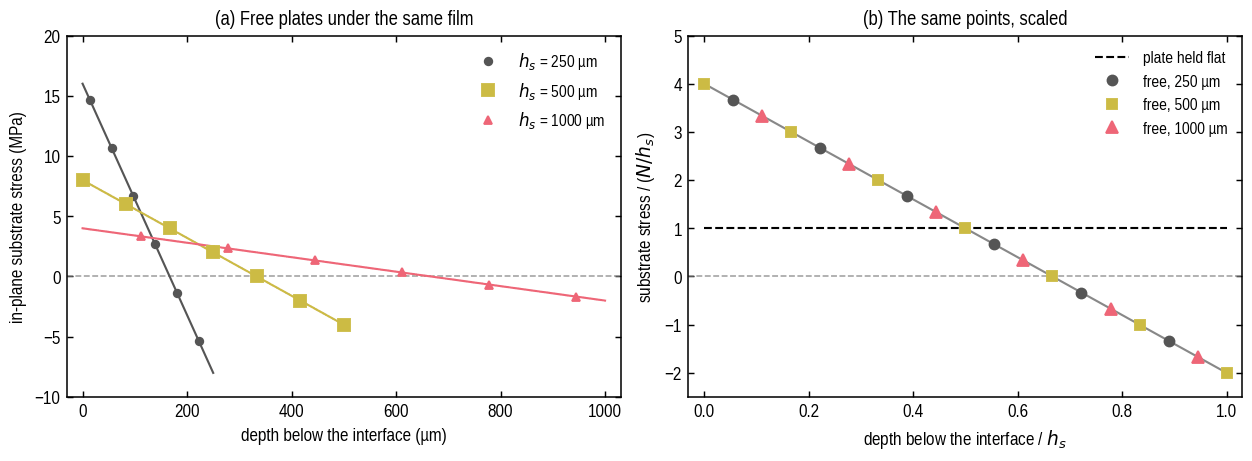

A thin compressed film is bonded to the top face of an elastic plate. The lines show the calculated stress in the plate far from its edges, with tension positive. The film's push per unit width, $N$, is the same in every case, and $h_s$ is the plate thickness. A "free" plate may stretch and bend; a plate "held flat" may only stretch.

**Exercise**

1. Use one line in (a) to find $N$. Check it with a second plate.
2. In (b), the gap between the sloping and dashed lines is the bending stress. Find its moment per unit width in terms of $N$ and $h_s$. What does it balance?
3. An 800 µm plate carries the same film. Inside the plate, 600 µm below the interface, is a tiny crack perpendicular to the faces. Find the plate's stress at that depth, away from the crack, when the plate is free and when it is held flat. Which state is safer against the crack opening?

**Solution**

**1. Force sets the mean.** The yellow line runs from 8 to −4 MPa. Being straight, it has a mean of $(8-4)/2=2$ MPa. The plate's total tension balances the film's push:

$$N=(2\times10^6\ \text{Pa})(500\times10^{-6}\ \text{m})=1000\ \text{N/m}.$$

The end values of either other line give the same product.

**2. Moment sets the tilt.** The lines cross at mid-thickness, leaving two triangles, one tensile and one compressive. Each has height $3N/h_s$ and base $h_s/2$, so each carries a force of size $3N/4$. Their centroids are $2h_s/3$ apart, giving

$$\frac{3N}{4}\cdot\frac{2h_s}{3}=\frac{Nh_s}{2}.$$

This balances the moment of the film's push, which acts $h_s/2$ above the midplane. In the flat plate, the support supplies this moment instead.

**3. Scaling carries both to a new plate.** Here $N/h_s=1.25$ MPa and the scaled depth is $600/800=0.75$. The sloping line reads about −0.5 there, so the free plate has $-0.5\times1.25\approx-0.6$ MPa. Held flat, it has +1.25 MPa. The free plate is safer: flattening it removes the bending compression that pressed the crack shut.